Dear colleague,

You ask which way, and by how much, the closure of two wavy wafers responds to a change of amplitude, wavelength, thickness, support or crystal direction. I shall derive the criterion, predict each response from it, and then calculate for silicon wafers 775 µm thick with a waviness of wavelength 20 mm.

**The criterion**

Before bonding, both plates are free of stress and the gap between their faces is

$$g(x)=A(1+\cos kx),\qquad k=2\pi/L .$$

They touch along lines a distance $L$ apart, and the largest gap is twice the amplitude $A$. I call this the open state and give it zero energy. My premises are these:

- The plates are linearly elastic, with thicknesses $h_i$ such that $A\ll h_i\ll L$, and obey thin-plate theory.
- The pattern repeats without end along $x$, and there is no strain along the ridges.
- The faces slide freely while closing, so the plates carry no net in-plane force. No external load does work and no gas is trapped.
- Adhesion acts on contact and releases the work $W$ per unit area of joined interface.

Let $u_i(x)$ be the displacement of plate $i$ toward the other, with primes for derivatives in $x$. At a distance $z$ from the midplane the strain has magnitude $|zu_i''|$. Let $M_i$ be the ratio of stress to strain along $x$, at zero strain along the ridges and zero normal stress. Integrating $M_i(zu_i'')^2/2$ through the thickness gives the energy per area $D_iu_i''^2/2$, with

$$D_i=\frac{M_ih_i^3}{12}.$$

For an isotropic plate with Young's modulus $E_i$ and Poisson's ratio $\nu_i$, $M_i=E_i/(1-\nu_i^2)$.

With $u=u_1+u_2$, completing the square gives

$$D_1u_1''^2+D_2u_2''^2=D_su''^2+\frac{(D_1u_1''-D_2u_2'')^2}{D_1+D_2},\qquad D_s=\frac{D_1D_2}{D_1+D_2}.$$

For a given $u$ the energy is least when the last term vanishes. Plate 1 then takes the fraction $f_1=D_2/(D_1+D_2)$ of both curvature and energy, and the other plate takes $f_2=1-f_1$.

Full closure means $u=g$. Since $\cos^2kx$ averages to $1/2$, the mean bending energy per area is $W_c=D_sA^2k^4/4$. The closed state has the energy $W_c-W$ per area, and so lies below the open state if

$$W>W_c=\frac{4\pi^4D_sA^2}{L^4}.\tag{1}$$

Equivalently, the amplitude must stay below $A_c=(L^2/2\pi^2)\sqrt{W/D_s}$.

**The reference pair**

Take two (001) wafers with $x$ along [110] in both. For a strain $\varepsilon$ along $x$ and a normal strain $\varepsilon_z$, a cubic crystal stores the energy density $C'\varepsilon^2/2+C_{12}\varepsilon\varepsilon_z+C_{11}\varepsilon_z^2/2$. Here $C'=C_{11}$ for $x$ along [100], and $C'=(C_{11}+C_{12})/2+C_{44}$ for $x$ along [110]. Zero normal stress requires $\varepsilon_z=-C_{12}\varepsilon/C_{11}$, so

$$M=C'-C_{12}^2/C_{11}.$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $M_{[110]}$ = 170 GPa and $M_{[100]}$ = 141 GPa. Each reference wafer has $D$ = 6.58 N m, and the pair has $D_s$ = 3.29 N m.

I assume an amplitude $A$ = 2 µm and a work of adhesion $W$ = 50 mJ/m², so the thresholds and verdicts below belong to this model pair. Equation (1) gives $W_c$ = 32.0 mJ/m², and the closed state is the lower one.

**Predictions by reasoning**

The logarithmic differential of (1) is

$$d\ln W_c=d\ln(A^2L^{-4})+\sum_i f_i\,d\ln(M_ih_i^3).\tag{2}$$

A rise of $W_c$ works against closure. In each change I hold everything else fixed; in particular, thinning or chucking leaves the initial gap as it was.

*Amplitude.* The curvature is proportional to $A$, and the energy to its square. Raising $A$ by half multiplies $W_c$ by $9/4$.

*Wavelength.* The curvature goes as $1/L^2$, so a small relative change of $L$ has twice the effect of the same change of $A$, with the opposite sign. Shortening $L$ to $4/5$ of its value multiplies $W_c$ by $(5/4)^4$. Lengthening it to $5/4$ gives the reciprocal.

*Thinning one wafer.* Multiplying one thickness by $r$ multiplies that wafer's rigidity by $r^3$, and $W_c$ by $2r^3/(1+r^3)$. By (2), the exponent of this response starts at $3/2$, where the wafers share the bending equally. It tends to 3 as the thinned wafer takes over the bending. For $r=1/2$ that wafer takes $8/9$ of the curvature, and the factor is $2/9$.

*Thinning both.* Halving both thicknesses gives $1/8$. Thinning the second wafer therefore adds a factor of $9/16$, a smaller gain than the first wafer gave.

*Support.* A rigid chuck that holds the second wafer in its unbonded shape corresponds to $D_2\to\infty$. Then $D_s$ rises from $D_1/2$ to $D_1$, and $W_c$ doubles. Since $D_s<D_1$ for finite $D_2$, no stiffening of one wafer can do more.

*Crystal direction.* The difference $M_{[110]}-M_{[100]}=C_{44}-(C_{11}-C_{12})/2$ is positive for the values above. Turning the wave vector to [100] in both wafers thus lowers $W_c$, in the ratio of the two moduli.

*Overall size.* If $A$, $L$ and both thicknesses shrink together, the exponents in (2) add to $2-4+3=1$. A half-size copy has the same strains in half the thickness, and needs half the adhesion.

*Adhesion.* Doubling $W$ leaves $W_c$ unchanged and multiplies $A_c$ by $\sqrt{2}$.

**The calculation**

For each row I recompute the rigidities and evaluate (1). The last two columns use the assumed $W$.

| Change | Predicted factor | $W_c$ (mJ/m²) | Calculated factor | $A_c$ (µm) | Lower of the two states |
|---|---|---|---|---|---|
| None | 1 | 32.0 | 1 | 2.50 | closed |
| $A$ = 3 µm | $9/4$ | 72.1 | 2.25 | 2.50 | open |
| $L$ = 16 mm | $(5/4)^4$ | 78.2 | 2.44 | 1.60 | open |
| $L$ = 25 mm | $(4/5)^4$ | 13.1 | 0.410 | 3.90 | closed |
| One wafer 387.5 µm | $2/9$ | 7.12 | 0.222 | 5.30 | closed |
| Both wafers 387.5 µm | $1/8$ | 4.01 | 0.125 | 7.07 | closed |
| Rigid chuck | 2 | 64.1 | 2 | 1.77 | open |
| Wave vector along [100] | $M_{[100]}/M_{[110]}$ | 26.6 | 0.831 | 2.74 | closed |
| Half-size copy | $1/2$ | 16.0 | 0.500 | 1.77 | closed |

Doubling the adhesion of the reference pair raises $A_c$ from 2.50 to 3.53 µm. At the original adhesion and amplitude, the two states have equal energy at the wavelength $L(W_c/W)^{1/4}$ = 17.9 mm.

You can also offset one change with another. If the wavelength shrinks by a factor $q$, thinning one wafer restores $W_c$ when $2r^3/(1+r^3)=q^4$, that is, when

$$r=\left(\frac{q^4}{2-q^4}\right)^{1/3}.$$

For the 16 mm waviness, that wafer must be thinned to 493 µm.

**The path between the two states**

Equation (1) compares the end states. To follow the energy between them, let contact spread symmetrically from the touching lines, leaving $|x|<a$ open in each period, and put $\theta=ka$.

The open span carries no load, so $u''''=0$ there. Matching $u$ and $u'$ to the gap profile at $x=\pm a$ gives the constant curvature $u''=-Ak^2\sin\theta/\theta$. The remaining gap $g-u$ has the slope $Ak^2x\,[\sin\theta/\theta-\sin(kx)/(kx)]$. This is negative for $0<x<a$, because $\sin s/s$ decreases on $(0,\pi)$. The gap therefore falls to zero at $x=a$ without the faces overlapping.

Adding the open and joined parts gives the mean energy per area and its derivative:

$$e(\theta)=\frac{2}{\pi}W_c\left[\frac{\sin^2\theta}{\theta}+\int_\theta^\pi\cos^2s\,ds\right]-W\left(1-\frac{\theta}{\pi}\right),$$

$$\frac{de}{d\theta}=\frac1\pi\left[W-2\left(\frac{\sin\theta}{\theta}-\cos\theta\right)^2W_c\right].$$

Closing takes $\theta$ from $\pi$ to 0. The energy falls all along this path if $W>\kappa W_c$, where $\kappa$ is the maximum of $2(\sin\theta/\theta-\cos\theta)^2$ on that interval. The maximum lies at $\theta$ = 2.74 and is $\kappa$ = 2.26. Since $\kappa$ is a pure number, each factor in the table applies to this second threshold too.

For the reference pair $\kappa W_c$ = 72.4 mJ/m², which exceeds the assumed $W$. Its closed state is the lower one but lies behind a barrier on this path, and turning the wave vector to [100] leaves a barrier in place. The longer wavelength, either of the two halvings of thickness, or the half-size copy each brings $\kappa W_c$ below $W$, and in those four cases the model pair closes with the energy falling all the way.

The mean energy per area $e$ is plotted against the joined fraction $1-\theta/\pi$ for four wavelengths, with the reference wafers, $A$ = 2 µm and $W$ = 50 mJ/m² held fixed. Each curve ends at $W_c-W$, which lies above the open state for $L$ = 16 mm and level with it for 17.9 mm. At 20 mm the closed state is the lower one but the energy must first rise, whereas at 25 mm it falls from the start.

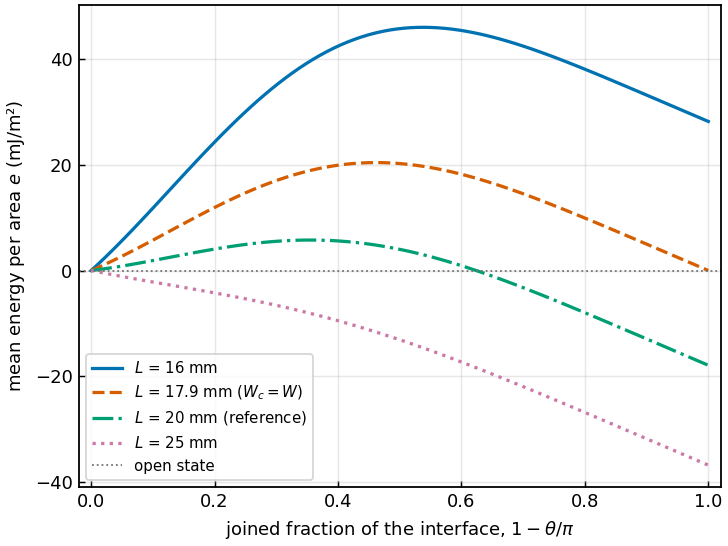

